\section{Response of grazing-incidence scattering near a surface critical point}

A model binary alloy, taken as a contact-metal layer thick enough to fill the half-space $z>0$, orders continuously at a temperature $T_c$. One of its superlattice reflections is observed with X-rays at grazing incidence. In which direction, and by what factor, does the signal change when the temperature, the grazing angle, the lateral wave vector or the condition of the surface is changed? Each of five changes is first predicted from the scaling relations among the surface exponents and then calculated with explicit model functions.

\subsection{Scaling relations}

Let $t=(T-T_c)/T_c$, and let $m(z)$ be the scalar order parameter, the difference of the sublattice occupations, with bulk value $m_b$. The correlation length is $\xi=\xi_\pm|t|^{-\nu}$, the subscript being the sign of $t$. A field $h$ couples to $m$ everywhere, and a field $h_1$ couples to it in the top layer, of thickness $a\ll\xi$. Free energies and fields are measured in units of $k_BT$. We assume that the surface orders at the same temperature as the bulk, and that its couplings sit at a renormalisation-group fixed point, so that they supply no further scaling variable. The singular parts of the bulk free energy per volume and of the surface excess free energy per area are taken to be
\begin{equation}
\begin{aligned}
f_b&=|t|^{2-\alpha}\,g_b^\pm\bigl(h|t|^{-\Delta}\bigr),\\
f_s&=|t|^{2-\alpha-\nu}\,g^\pm\bigl(h|t|^{-\Delta},\,h_1|t|^{-\Delta_1}\bigr).
\end{aligned}
\label{eq:free}
\end{equation}
The regular parts are even under reversal of both fields together, so they contribute to the susceptibilities but not to the spontaneous order.

Each derivative with respect to $h$ brings a factor $|t|^{-\Delta}$, and each derivative with respect to $h_1$ a factor $|t|^{-\Delta_1}$. In the bulk, $m_b\propto|t|^\beta$ for $t<0$ and $\chi_b\propto|t|^{-\gamma}$, with $\beta=2-\alpha-\Delta$ and $\gamma=2\Delta-(2-\alpha)$. At the surface, in the limit of zero fields and for nonvanishing amplitudes, the top-layer order (for $t<0$) and the singular parts of three susceptibilities are
\begin{equation}
\begin{aligned}
m_1&=-\partial_{h_1}f_s\propto|t|^{\beta_1}, & \beta_1&=2-\alpha-\nu-\Delta_1,\\
\chi_{11}&=-\partial_{h_1}^2f_s\propto|t|^{-\gamma_{11}}, & \gamma_{11}&=2\Delta_1-(2-\alpha-\nu),\\
\chi_1&=-\partial_h\partial_{h_1}f_s\propto|t|^{-\gamma_1}, & \gamma_1&=\Delta+\Delta_1-(2-\alpha-\nu),\\
\chi_s&=-\partial_h^2f_s\propto|t|^{-\gamma_s}, & \gamma_s&=2\Delta-(2-\alpha-\nu).
\end{aligned}
\label{eq:derivs}
\end{equation}
Eliminating $\Delta_1$ between the second and third lines gives Barber's law,
\begin{equation}
2\gamma_1-\gamma_{11}=\gamma_s=\gamma+\nu .
\label{eq:barber}
\end{equation}

In $d$ dimensions the connected correlation functions are assumed to scale as well. For two bulk points at distance $r$, two surface points at distance $\rho$, and a surface point and an interior point separated by $\mathbf r$, we write
\begin{equation}
G_b=\frac{F_b(r/\xi)}{r^{d-2+\eta}},\qquad
G_\parallel=\frac{F_\parallel(\rho/\xi)}{\rho^{d-2+\eta_\parallel}},\qquad
G_\perp=\frac{F_\perp(\hat{\mathbf r},r/\xi)}{r^{d-2+\eta_\perp}} .
\label{eq:corr}
\end{equation}
The functions $F$ are finite at zero distance, decay exponentially at large distance and are integrable over directions. Constant prefactors are dropped, so that $F_\parallel(u)=1+O(u)$.

By the fluctuation--response theorem each susceptibility is an integral of a correlation function. For $\eta<2$ and $\eta_\perp<2$, integration over $d$ dimensions gives $\chi_b\propto\xi^{2-\eta}$ and $\chi_1\propto\xi^{2-\eta_\perp}$. Integration over the $d-1$ dimensions of the surface gives $\chi_{11}\propto\int_a^\infty\rho^{-\eta_\parallel}F_\parallel\,d\rho$, which diverges as $\xi^{1-\eta_\parallel}$ for $\eta_\parallel<1$. For $1<\eta_\parallel<2$ we separate the critical value:
\begin{equation}
\chi_{11}\propto\frac{a^{1-\eta_\parallel}}{\eta_\parallel-1}
+\xi^{1-\eta_\parallel}\int_{a/\xi}^\infty u^{-\eta_\parallel}\bigl[F_\parallel(u)-1\bigr]\,du .
\label{eq:cusp}
\end{equation}
The last integral has a finite limit as $a/\xi\to0$, so the same power of $\xi$ now describes a cusp on a finite background. Comparison with Eq.~\eqref{eq:derivs} and the bulk power law yields
\begin{equation}
\gamma=\nu(2-\eta),\qquad \gamma_1=\nu(2-\eta_\perp),\qquad \gamma_{11}=\nu(1-\eta_\parallel).
\label{eq:gammas}
\end{equation}
Inserted in Barber's law, these give $3-2\eta_\perp+\eta_\parallel=3-\eta$, that is,
\begin{equation}
\eta_\perp=\tfrac12(\eta+\eta_\parallel).
\label{eq:etaperp}
\end{equation}
The derivatives of Eq.~\eqref{eq:free} also imply $2\beta+\gamma=2-\alpha$ and $2\beta_1+\gamma_{11}=2-\alpha-\nu$. With hyperscaling, $2-\alpha=d\nu$, as a further premise,
\begin{equation}
\beta=\tfrac12\nu(d-2+\eta),\qquad \beta_1=\tfrac12\nu(d-2+\eta_\parallel).
\label{eq:betas}
\end{equation}
Once the bulk exponents are given, the single number $\eta_\parallel$ therefore fixes all the surface exponents introduced here.

\subsection{The model and its scattering}

We set $d=3$ and assume $\nu=0.63$, $\eta=0.04$ and $\eta_\parallel=1.5$. The assumed lengths are $\xi_-=0.2$~nm, $\xi_+=0.4$~nm and $a=0.2$~nm. All numerical results below belong to this model. The scaling relations give $\beta=0.3276$, $\beta_1=0.7875$, $\gamma_1=0.7749$ and $\gamma_{11}=-0.3150$.

The X-rays have wavelength $\lambda=0.15$~nm. The alloy is taken to be nonabsorbing, with refractive index $\cos\theta_c$ and an assumed critical angle $\theta_c=0.006$~rad. The incident and scattered beams both make an angle $\theta<\theta_c$ with the surface. Each wave then decays inside the alloy at the rate $(2\pi/\lambda)(\cos^2\theta-\cos^2\theta_c)^{1/2}$, and their product decays as $e^{-z/\Lambda}$ with
\begin{equation}
\Lambda=\frac{\lambda}{4\pi\sqrt{\sin^2\theta_c-\sin^2\theta}} .
\label{eq:depth}
\end{equation}
We assume single scattering of these refracted waves, a single ordered domain, a reflection whose reciprocal-lattice vector lies in the surface, and $\Lambda\gg a$, so that $z$ is continuous. Intensities are taken per illuminated area and divided by the transmission factors of both beams. The Bragg intensity is then, up to a constant,
\begin{equation}
I=A^2,\qquad A=\int_0^\infty m(z)\,e^{-z/\Lambda}\,dz .
\label{eq:amp}
\end{equation}

For $t<0$ and zero fields the profile is taken in the scaling form $m=m_b\,\phi(z/\xi)$, with $\phi(\infty)=1$. At the fixed depth $a$ it must vanish as $|t|^{\beta_1}$. This requires $\phi(x)\propto x^p$ at small $x$, with $\beta+\nu p=\beta_1$, or by Eq.~\eqref{eq:betas}
\begin{equation}
p=\frac{\beta_1-\beta}{\nu}=\frac{\eta_\parallel-\eta}{2}=0.73.
\label{eq:p}
\end{equation}
We assume the profile $\phi(x)=(1-e^{-x})^p$, which has both limits. The substitution $v=e^{-z/\xi}$ turns Eq.~\eqref{eq:amp} into Euler's beta function $B$:
\begin{equation}
A=m_b\Lambda\,sB(s,p+1),\qquad s=\xi/\Lambda,\qquad p>-1 .
\label{eq:beta}
\end{equation}
For $s\ll1$ this reduces to $A=m_b\Lambda$. For $s\gg1$,
\begin{equation}
A\simeq\Gamma(p+1)\,m_b\Lambda\,s^{-p}\propto|t|^{\beta_1}\Lambda^{1+p}.
\label{eq:shallow}
\end{equation}
At any $s$, differentiating $A=m_b\Lambda\int_0^\infty e^{-u}\phi(u/s)\,du$ gives the two responses
\begin{equation}
\beta_{\rm eff}\equiv\frac{\partial\ln A}{\partial\ln|t|}=\beta+\nu P,\qquad
\frac{\partial\ln A}{\partial\ln\Lambda}=1+P .
\label{eq:response}
\end{equation}
Here $P$ is the mean of $x\phi'/\phi=px/(e^x-1)$ with weight $e^{-sx}\phi(x)$, so it lies between $0$ and $p$. From Eq.~\eqref{eq:beta}, $P=s[\psi(s+p+1)-\psi(s+1)]$, where $\psi$ is the digamma function.

The reference state has $t=-0.0002$ and $\theta=0.003$~rad. There $\xi=42.8$~nm, $\Lambda=2.30$~nm and $s=18.6$.

\subsection{First change: halving the distance to $T_c$ from below}

\emph{Reasoning.} The bulk order falls. At the same time $\xi$ grows, and since $p>0$ the region of weakened order under the surface thickens. Both effects lower the signal. For $\Lambda\ll\xi$, Eq.~\eqref{eq:shallow} predicts that $I$ is multiplied by $2^{-2\beta_1}=0.336$. A probe with $\Lambda\gg\xi$ would see the bulk factor $2^{-2\beta}=0.635$. Because $0<P<p$, the factor at finite depth must lie between these two.

\emph{Calculation.} Halving $|t|$ raises $s$ to $\tilde s=2^\nu s=28.8$, and Eq.~\eqref{eq:beta} gives
\begin{equation}
\frac{\tilde I}{I}=2^{-2\beta}\left[\frac{\tilde sB(\tilde s,p+1)}{sB(s,p+1)}\right]^2=0.344.
\label{eq:halving}
\end{equation}
The intensity falls to about a third. The factor exceeds the surface prediction by 2.3\%, and the local exponent in the reference state, $\beta_{\rm eff}=0.767$, is correspondingly smaller than $\beta_1$.

\subsection{Second change: raising the grazing angle}

\emph{Reasoning.} At the reference temperature let $\theta$ rise to 0.0055~rad. By Eq.~\eqref{eq:depth} the depth grows to $\tilde\Lambda=4.98$~nm. A uniformly ordered sample would gain the factor $(\tilde\Lambda/\Lambda)^2=4.70$. The layers now reached are better ordered than those above them, so the gain must be larger. Equations~\eqref{eq:p} and \eqref{eq:shallow} predict
\begin{equation}
\frac{\tilde I}{I}\simeq\left(\frac{\tilde\Lambda}{\Lambda}\right)^{2+\eta_\parallel-\eta}=14.5,
\end{equation}
which is an upper bound because $P<p$. The weight $e^{-sx}\phi(x)$ also shifts to larger $x$, where $x/(e^x-1)$ is smaller. Hence $P$ decreases, and $\beta_{\rm eff}$ must move towards $\beta$.

\emph{Calculation.} The new value of $s$ is $\tilde s=8.60$. At fixed $\xi$, Eq.~\eqref{eq:beta} gives $\tilde I/I=[B(\tilde s,p+1)/B(s,p+1)]^2=13.5$, between the two bounds. The local exponent drops from 0.767 to 0.745. A temperature exponent read from the intensity at finite $\Lambda$ thus underestimates $\beta_1$ in this model, and the more so the larger the angle.

\subsection{Third change: doubling the lateral wave vector at $T_c$}

\emph{Reasoning.} At $t=0$ and zero fields the Bragg intensity vanishes. The diffuse intensity $S(q)$, at a lateral offset $q$ from the reflection, is the two-dimensional Fourier transform of the correlation function weighted with $e^{-z/\Lambda}$ at both points. We take this weighted function $\bar G(\rho)$ to be positive and to follow $G_\parallel\propto\rho^{-1-\eta_\parallel}$ beyond a length $b$ of the order of $\Lambda$. Since $\eta_\parallel>1$, it is integrable and $S(0)$ is finite. The dip
\begin{equation}
S(0)-S(q)=\int d^2\rho\;\bar G(\rho)\,\bigl[1-\cos(\mathbf q\cdot\boldsymbol\rho)\bigr]
\end{equation}
is positive. Rescaling $\rho$ by $q$ shows that it varies as $q^{\eta_\parallel-1}=q^{-\gamma_{11}/\nu}$ for $qb\ll1$. Doubling $q$ should therefore lower $S$ by deepening the dip by the factor $2^{\eta_\parallel-1}=1.41$.

\emph{Calculation.} Assume $\bar G\propto(\rho^2+b^2)^{-1-\mu}$, with $\mu=(\eta_\parallel-1)/2$ and an assumed $b=2$~nm. This function is proportional to $\int_0^\infty w^\mu e^{-w(1+\rho^2/b^2)}dw$. Transforming each Gaussian gives
\begin{equation}
\frac{S(q)}{S(0)}=\frac{1}{\Gamma(\mu)}\int_0^\infty w^{\mu-1}e^{-w-q^2b^2/4w}\,dw
=\frac{2}{\Gamma(\mu)}\left(\frac{qb}{2}\right)^{\mu}K_\mu(qb),
\label{eq:diffuse}
\end{equation}
where $K_\mu$ is the modified Bessel function of the second kind. When $q$ goes from 0.05 to 0.10~nm$^{-1}$, this ratio falls from 0.700 to 0.582. The dip deepens by the factor 1.39, which is 1.4\% below the prediction. The intensity itself is multiplied by 0.832. The transform of $G_b$ at $T_c$ varies as $q^{\eta-2}$, so the bulk intensity would respond more strongly, with the factor 0.257.

\subsection{Fourth change: halving $t$ above $T_c$ in a surface field}

\emph{Reasoning.} Let the termination of the crystal favour one sublattice, so that $h_1\neq0$ while $h=0$. Take $h_1$ weak enough for linear response at both temperatures. The top layer then carries $m_1=\chi_{11}h_1$, and the total induced order is $\int_0^\infty m\,dz=\chi_1h_1$. Choose $\theta$ so close to $\theta_c$ that $\Lambda\gg\xi$. Equation~\eqref{eq:amp} becomes $A=\chi_1h_1$, and halving $t$ should raise the intensity by $2^{2\gamma_1}=2.928$.

The top layer responds differently, because $\gamma_{11}<0$. For a decreasing $F_\parallel$, Eq.~\eqref{eq:cusp} shows that $\chi_{11}$ rises towards a finite critical value $\chi_{11}^c$. The deficit $\chi_{11}^c-\chi_{11}$ should shrink by the factor $2^{\gamma_{11}}=0.804$.

\emph{Calculation.} Assume $F_\parallel(u)=e^{-u}$, and let $F_\perp$ be $e^{-r/\xi}$ times a function of direction. Cut both integrals off at the distance $a$, and put $y=a/\xi$. With one integration by parts in $\chi_{11}$,
\begin{equation}
\chi_1\propto\xi^{2-\eta_\perp}\Gamma(2-\eta_\perp,y),\qquad
\frac{\chi_{11}}{\chi_{11}^c}=e^{-y}-y^{\eta_\parallel-1}\Gamma(2-\eta_\parallel,y),
\label{eq:induced}
\end{equation}
where $\Gamma(\cdot,y)$ is the upper incomplete gamma function. Halving $t$ from 0.0002 raises $\xi$ from 85.6 to 132~nm and multiplies the intensity by 2.929. The ratio $\chi_{11}/\chi_{11}^c$ goes from 0.917 to 0.933, so the deficit shrinks by the factor 0.808. The total induced order grows by 71\%, while that of the top layer grows by 1.7\%. The gain in intensity therefore comes mainly from order induced below the top layer.

\subsection{Fifth change: altering the surface couplings}

\emph{Reasoning.} Let the surface couplings be tuned to a second fixed point, at which surface correlations decay more slowly, with an assumed $\eta_\parallel'=-0.3$. The bulk exponents stay as they were. For $\delta\eta_\parallel=\eta_\parallel'-\eta_\parallel$, Eqs.~\eqref{eq:gammas}--\eqref{eq:betas} give
\begin{equation}
\delta\beta_1=\tfrac12\nu\,\delta\eta_\parallel,\qquad
\delta\gamma_1=-\tfrac12\nu\,\delta\eta_\parallel,\qquad
\delta\gamma_{11}=-\nu\,\delta\eta_\parallel .
\end{equation}
Since $\delta\eta_\parallel<0$, the exponent $\beta_1$ falls and both susceptibility exponents rise. The shift of $\gamma_{11}$ is twice that of $\gamma_1$, which leaves Barber's combination unchanged. Moreover $\eta_\parallel'<\eta$, so the new profile exponent $p'$ is negative and the order is enhanced near the surface. In the reference state the signal should rise, according to Eq.~\eqref{eq:shallow}, by about $[\Gamma(p'+1)/\Gamma(p+1)]^2s^{-\delta\eta_\parallel}=296$. On halving $|t|$ it should now fall less than the bulk signal does.

\emph{Calculation.} The two surfaces have the following exponents.
\begin{center}
\begin{tabular}{lcc}
\hline
 & first surface & second surface\\
\hline
$\eta_\parallel$ & $1.5$ & $-0.3$\\
$\eta_\perp$ & $0.77$ & $-0.13$\\
$p$ & $0.73$ & $-0.17$\\
$\beta_1$ & $0.7875$ & $0.2205$\\
$\gamma_1$ & $0.7749$ & $1.3419$\\
$\gamma_{11}$ & $-0.3150$ & $0.8190$\\
$2\gamma_1-\gamma_{11}$ & $1.8648$ & $1.8648$\\
\hline
\end{tabular}
\end{center}
With the same form of profile, Eq.~\eqref{eq:beta} gives a rise of the reference intensity by $[B(s,p'+1)/B(s,p+1)]^2=319$. Equation~\eqref{eq:halving} with $p'$ in place of $p$ gives the factor 0.735 on halving $|t|$. This lies between the bulk factor 0.635 and the new surface prediction $2^{-2\beta_1'}=0.737$.

The local exponent $\beta_{\rm eff}$ of Eq.~\eqref{eq:response} is plotted against $s=\xi/\Lambda$ for the first surface, with $p=0.73$, and for the second, with $p'=-0.17$. Both curves start from the bulk value $\beta=0.3276$ at $s\ll1$ and separate as $\xi$ outgrows the probing depth, the first rising towards $\beta_1=0.7875$ and the second falling towards $\beta_1'=0.2205$. The reference state, at $s=18.6$, lies close to the surface limit in both cases.

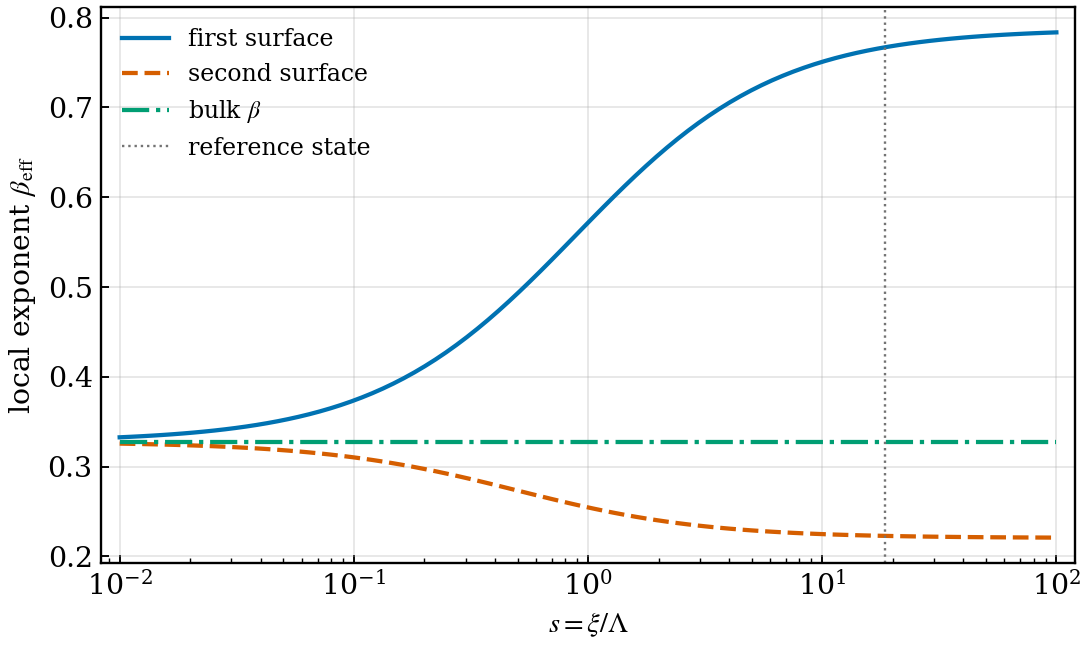

The exponent $\gamma_{11}$ has changed sign, so the cusp of $\chi_{11}$ has become a divergence. The last row of the table equals $\gamma+\nu=1.8648$ in both columns. On either surface, halving $t$ therefore multiplies the combination $\chi_1^2/\chi_{11}$ of the singular parts by the same factor, $2^{\gamma+\nu}=3.64$.